# Doming and dishing of a plated trench: the assumption of a curvature-independent rate constant

**Question.** Metal grows upward in a long trench of width $w$ whose walls are insulating. The deposition reaction is first order, with rate constant $k$. A mouth at constant concentration lies a distance $L$ above the mean surface. The standard growth rate of a surface mode $\cos qx$ is

$$\sigma_0=\frac{v\,q\coth(qL)}{1+(Dq/k)\coth(qL)},$$

where $v$ is the mean growth speed and $D$ the diffusivity. It assumes that $k$ is the same at a crest and in a hollow. Find where this assumption enters, derive the first correction when $k$ depends on curvature, and evaluate it for a model metal line of width 5 µm under strong kinetic control.

## Premises and conventions

- The height $y$ is measured from the mean surface at the instant considered, and the electrolyte lies above it. The mouth is at $y=L$, where $c=c_0$.
- Transport is by diffusion alone and quasi-steady, so $\nabla^2c=0$. Temperature and electrode potential are uniform, and the reverse reaction is omitted.
- The surface is $h=a\cos qx$, with $|a|q\ll1$ and $|a|\ll L$. Terms of first order in $a$ are kept.
- The walls at $x=\pm w/2$ carry no flux, and the surface meets them at right angles. Symmetric modes therefore have $q=2\pi m/w$, with $m=1,2,\dots$ For $m=1$, $a>0$ is a dome and $a<0$ a dish.
- The metal has molar volume $V_m$ and an isotropic surface energy $\gamma$.

## (a) Where the assumption enters [4 marks]

For a flat surface $c=c_s+Gy$. The surface balance and the growth speed are

$$DG=kc_s,\qquad v=V_mkc_s=V_mDG,\qquad c_s=\frac{c_0}{1+kL/D}.$$

For the perturbed surface, the solution that keeps $c=c_0$ at the mouth and has no flux through the walls is

$$c=c_s+Gy+aB\sinh[q(L-y)]\cos qx .$$

At the surface, the diffusive flux $D\,\partial c/\partial n$ equals the reaction rate $kc$, with $n$ pointing into the electrolyte. If $k$ is constant, the terms proportional to $a\cos qx$ give

$$-DqB\cosh(qL)=k\,[\,G+B\sinh(qL)\,].$$

**The assumption enters on the right-hand side.** The rate varies along the surface through $c$, while a possible variation of $k$ has been set to zero. Solving for $B$ and using $\dot a=-V_mDqB\cosh(qL)\,a$ gives $\sigma_0$.

## (b) Rate constant of a curved surface [3 marks]

Let the curvature $\kappa$ be positive at a crest:

$$\kappa=-\frac{h_{xx}}{(1+h_x^2)^{3/2}}\simeq aq^2\cos qx .$$

A cylinder of radius $\rho$ has surface energy $2\pi\rho\gamma$ and volume $\pi\rho^2$ per unit length. Adding metal to it costs $\gamma/\rho=\gamma\kappa$ per unit volume, or $\gamma V_m\kappa$ per mole.

As a model premise, let the molar activation free energy rise by a fraction $\beta$ of this cost. Then

$$k(\kappa)=k\,e^{-\lambda\kappa}\simeq k(1-\lambda\kappa),\qquad \lambda=\frac{\beta\gamma V_m}{RT}.$$

Here $k$ without an argument is the value for a flat surface.

## (c) Corrected growth rate [5 marks]

The surface balance gains the term $-k\lambda q^2c_s$. Since $c_s=DG/k$,

$$-DqB\cosh(qL)=k\,[\,G+B\sinh(qL)\,]-\lambda q^2DG .$$

Collecting the terms in $B$ gives

$$B=-\frac{kG\,(1-r)}{k\sinh(qL)+Dq\cosh(qL)},\qquad r=\frac{\lambda Dq^2}{k}.$$

Inserting this in $\dot a=-V_mDqB\cosh(qL)\,a$ yields

$$\boxed{\;\sigma=\sigma_0\,(1-r)=\frac{v\,(k/D-\lambda q^2)}{1+\dfrac{k}{Dq}\tanh(qL)}\;}$$

The relative correction is $-r$, whatever the values of $v$ and $L$. Under kinetic control, $(k/Dq)\tanh(qL)\ll1$, and

$$\sigma\simeq\frac{vk}{D}-v\lambda q^2 .$$

The first term arises because a crest reaches into richer electrolyte. The second arises because its curvature slows the reaction. Lowering $k/D$ at fixed $\lambda$ and $q$ weakens the first term relative to the second.

The growth rate changes sign at $r=1$. For $m=1$ this defines the width

$$w_c=2\pi\sqrt{\lambda D/k}.$$

Because $r\propto m^2$, every symmetric mode decays if $w<w_c$.

## (d) Size for the model line [5 marks]

The temperature is 298 K. The assumed parameters are:

| Assumed parameter | Value |
|---|---|
| Rate constant $k$ | 10⁻⁶ m/s |
| Diffusivity $D$ | 5 × 10⁻¹⁰ m²/s |
| Mouth concentration $c_0$ | 500 mol/m³ |
| Remaining depth $L$ | 5 µm |
| Surface energy $\gamma$ | 1.5 J/m² |
| Molar volume $V_m$ | 7 cm³/mol |
| Barrier fraction $\beta$ | 0.5 |

For $m=1$, the kinetic-control parameter $(k/Dq)\tanh(qL)$ is 0.00159. The formulas above then give:

| Result | Value |
|---|---|
| Capillary length $\lambda$ | 2.12 nm |
| Mean growth speed $v$ | 3.47 nm/s |
| Rate without correction, $\sigma_0$ | 6.92 × 10⁻⁶ s⁻¹ |
| Correction, $-r\sigma_0$ | −1.16 × 10⁻⁵ s⁻¹ |
| Corrected rate, $\sigma$ | −4.66 × 10⁻⁶ s⁻¹ |
| Relative size of correction, $r$ | 1.67 |
| Width of sign change, $w_c$ | 6.47 µm |

The correction is larger than the rate it corrects. The line is narrower than $w_c$, so domes and dishes decay in this model, whereas $\sigma_0$ predicts that they grow.

How wide must the line be for its first doming or dishing mode to grow? The plot shows $\sigma_0$ and $\sigma$ for $m=1$ against the width $w$, with the temperature and the assumed parameters of the table held fixed, including the depth $L$ of 5 µm. The uncorrected rate is positive and almost independent of width, while the corrected rate changes sign at $w_c$, 6.47 µm, and approaches $\sigma_0$ in wider lines.

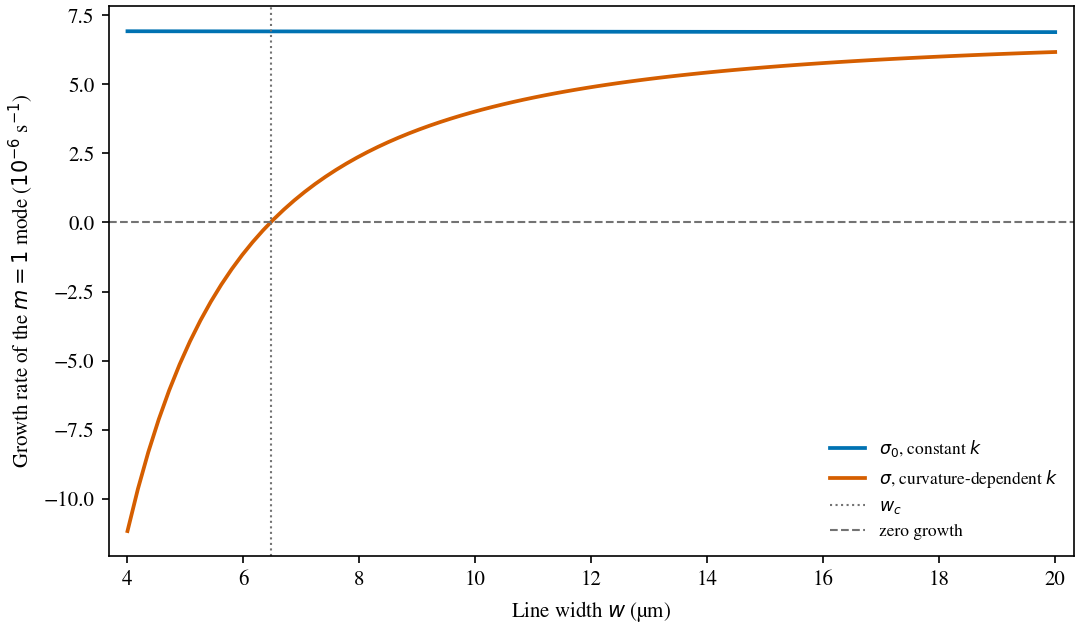

With the other parameters fixed, the $m=1$ mode grows if $k>\lambda Dq^2$, which is 1.67 × 10⁻⁶ m/s here.

## (e) Effect on the shape during filling [3 marks]

The depth falls as $dL=-v\,dt$, so $d\ln a/dL=-\sigma/v$ and the speed cancels. Let $u=qL$ and $s=Dq/k>1$. Between depths $L_1$ and $L_2<L_1$,

$$\ln\frac{a_2}{a_1}=(1-r)\int_{u_2}^{u_1}\frac{\cosh u}{\sinh u+s\cosh u}\,du=(1-r)\,[\Phi(u_1)-\Phi(u_2)],$$

$$\Phi(u)=\frac{su-\ln(\sinh u+s\cosh u)}{s^2-1}.$$

Take $L_1$ as the depth in part (d) and assume a final depth $L_2$ of 1 µm. Without the correction, the amplitude rises by 0.802 %. With it, the amplitude falls by 0.536 %.

**Final answer.** Curvature-dependent kinetics multiplies the standard rate by $1-\lambda Dq^2/k$. For the assumed parameters this factor is −0.673, which turns growth of the first doming or dishing mode into decay.